# Separating intrinsic and apparent current exponents in a microbump stack

I have median lives of solder microbumps at one ambient temperature and three current densities. The stack removes heat poorly, so raising the current also raises the joint temperature. I want the current exponent at fixed joint temperature, the activation energy, the life prefactor and the heating coefficient.

## Model and data

I take one uniform temperature $T$ per joint, a constant electrical resistance $R_e$, a constant thermal resistance $R_{th}$ to surroundings at $T_0$, and steady heat flow. For a joint of cross-section $S$, the power is $R_eS^2j^2$, hence

$$T=T_0+Bj^2,\qquad B=R_{th}R_eS^2 .$$

For the life I take

$$t=A\,j^{-n}\exp\!\left(\frac{E_a}{kT}\right),$$

with $A$, $n$ and $E_a$ constant over the data. The readings below are made up for this exercise and rounded as data are. The ambient temperature is $T_0=$ 400 K.

| $j$ (A/cm²) | Temperature rise (K) | Median life (h) |
|---:|---:|---:|
| 5000 | 4 | 5000 |
| 10000 | 14 | 760 |
| 20000 | 58 | 23 |

The given standard errors, rounding included, are $\sigma_L=$ 0.05 in each $\ln t$ and $\sigma_T=$ 1 K in each temperature rise. I treat all these errors as independent, and $j$ and $T_0$ as exact.

I scale the current density by its middle value $j_r$ and write $x=j/j_r$, so $x_i=1/2,\,1,\,2$. With $\beta=Bj_r^2$ and $A_r=Aj_r^{-n}$,

$$T=T_0+\beta x^2,\qquad \ln t=\ln A_r-n\ln x+\frac{\theta}{T},\qquad \theta=\frac{E_a}{k}.$$

## What the local slope measures

At fixed $T_0$, I define $n_{app}=-d\ln t/d\ln j$. Since $dT/d\ln j=2\beta x^2=2(T-T_0)$,

$$\boxed{n_{app}=n+\frac{2E_a(T-T_0)}{kT^2}}$$

For positive $E_a$ and $\beta$, the slope exceeds $n$ at every nonzero current. The excess varies with current, and I can use that variation to find $E_a$.

## Heating coefficient

Least squares through zero rise at zero current gives

$$\beta=\frac{\sum_i x_i^2\Delta T_i}{\sum_i x_i^4},\qquad
\sigma_\beta=\frac{\sigma_T}{\sqrt{\sum_i x_i^4}} .$$

I get $\beta=$ 14.5 ± 0.24 K. The fitted joint temperatures are 403.6, 414.5 and 457.9 K. I use these in place of the individual readings.

## Exponent, activation energy and prefactor

Neighbouring current densities differ by the same factor, so I set $\ell=\ln 2$ and form

$$a=\ln\frac{t_1}{t_2},\quad b=\ln\frac{t_2}{t_3},\quad
p=\frac1{T_1}-\frac1{T_2},\quad q=\frac1{T_2}-\frac1{T_3}.$$

The prefactor cancels from both differences:

$$a=n\ell+\theta p,\qquad b=n\ell+\theta q .$$

Subtracting removes $n$. With $D=q-p$,

$$\theta=\frac{b-a}{D},\qquad n=\frac{a-\theta p}{\ell},\qquad
\ln A_r=\ln t_2-\frac{\theta}{T_2}.$$

In the last formula $t_2$ and $A_r$ are in hours. The data give $a=$ 1.88 and $b=$ 3.50, from which I infer

- $n=$ 1.80 ± 0.17
- $E_a=$ 0.848 ± 0.065 eV
- $\ln(A_r/\mathrm{h})=$ -17.1 ± 1.8

The original prefactor follows from $A=A_rj_r^n$. The errors quoted here come from the propagation below.

## How the errors carry through

I propagate to first order. The combination $b-a=-\ln t_1+2\ln t_2-\ln t_3$ has variance $6\sigma_L^2$. The heating error enters through $D$. Writing $v_i=x_i^2/T_i^2=-d(1/T_i)/d\beta$ and using a prime for $d/d\beta$,

$$p'=v_2-v_1,\qquad D'=v_1-2v_2+v_3,$$

$$\left(\frac{\sigma_{E_a}}{E_a}\right)^2=
\frac{6\sigma_L^2}{(b-a)^2}+\left(\frac{D'}{D}\right)^2\sigma_\beta^2 .$$

For the prefactor, let $g=1/(T_2D)$. The coefficients of the three log lives in $\ln A_r$ are $g$, $1-2g$ and $g$, so

$$\sigma_{\ln A_r}^2=\sigma_L^2(6g^2-4g+1)+\theta^2(gD'+v_2)^2\sigma_\beta^2 .$$

The errors of $n$ and $E_a$ share the same lives, so I can't add them independently when I calculate $n_{app}$. Instead I set $s=2(T-T_0)/T^2$ and insert the solutions for $n$ and $\theta$ into $n_{app}=n+\theta s$:

$$n_{app}=\frac{(1-w)a+wb}{\ell},\qquad w=\frac{\ell s-p}{D}.$$

The coefficients of $\ln t_1,\ln t_2,\ln t_3$ are $(1-w)/\ell$, $(2w-1)/\ell$ and $-w/\ell$. Therefore

$$\sigma_{n_{app}}^2=\frac{\sigma_L^2}{\ell^2}(6w^2-6w+2)
+\left[\frac{(b-a)w'}{\ell}\right]^2\sigma_\beta^2,$$

$$w'=\frac{\ell s'-p'-wD'}{D},\qquad
s'=\frac{2x^2(2T_0-T)}{T^3}.$$

Setting $s=s'=0$ gives the error of $n$ itself.

## Reading the result

| $j$ (A/cm²) | $n_{app}$ | Standard error |
|---:|---:|---:|
| 5000 | 2.23 | 0.14 |
| 10000 | 3.46 | 0.060 |
| 20000 | 7.23 | 0.26 |

The middle apparent exponent has a smaller standard error than $n$, although it contains the uncertain $E_a$. The shared lifetime errors partly cancel in the sum $n+\theta s$.

If I ignore heating and fit one straight line to $\ln t$ against $\ln j$, the equal spacing gives the slope magnitude $(a+b)/(2\ell)=$ 3.88. This exceeds the inferred $n$ by more than three standard errors of $n$. It corresponds to $w=1/2$, where $6w^2-6w+2=6(w-1/2)^2+1/2$ is smallest. The line thus has the smallest lifetime contribution to its error within this family of weighted slopes, yet it mixes heating into the exponent.

How far does self-heating lift the apparent exponent above the intrinsic one as the current density rises? The plot shows $n_{app}$ against $j$ at $T_0=$ 400 K, with the inferred $n$, $E_a=$ 0.848 eV and $\beta=$ 14.5 K held fixed; below 5000 A/cm² it extrapolates the model. The curve leaves $n$ at zero current and crosses the straight-line value within the measured range, so that the single fitted slope is too high at low current densities and too low at high ones.

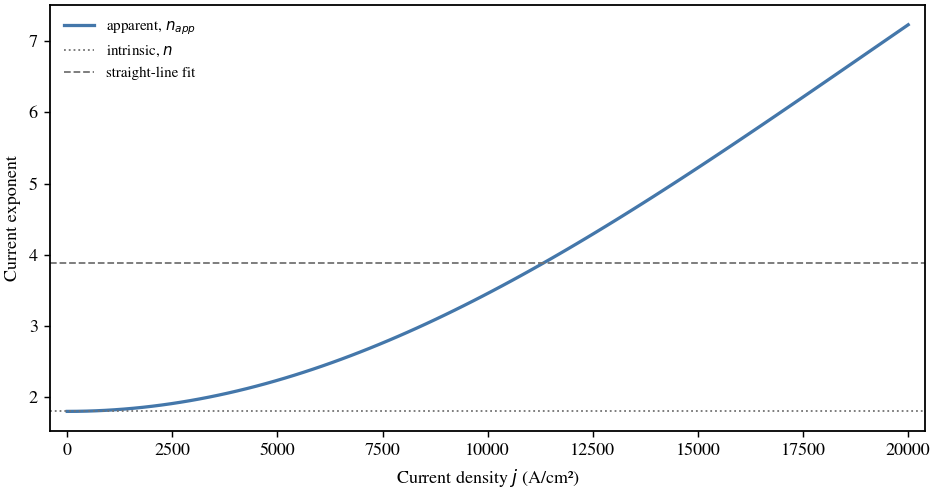

The weak-heating limit shows where the information on $E_a$ comes from. For these three values of $x$, as $\beta\to0$,

$$\frac{D}{\beta}\to\frac{9}{4T_0^2},\qquad -\frac pD\to-\frac13 .$$

The lifetime contribution to the error of $E_a$, $k\sqrt6\,\sigma_L/D$, then grows as $1/\beta$. The corresponding contribution for $n$ tends to $\sqrt{14/3}\,\sigma_L/\ell$. Within this model, lives at a single ambient temperature reveal $E_a$ through self-heating, and they lose that information when the heating vanishes.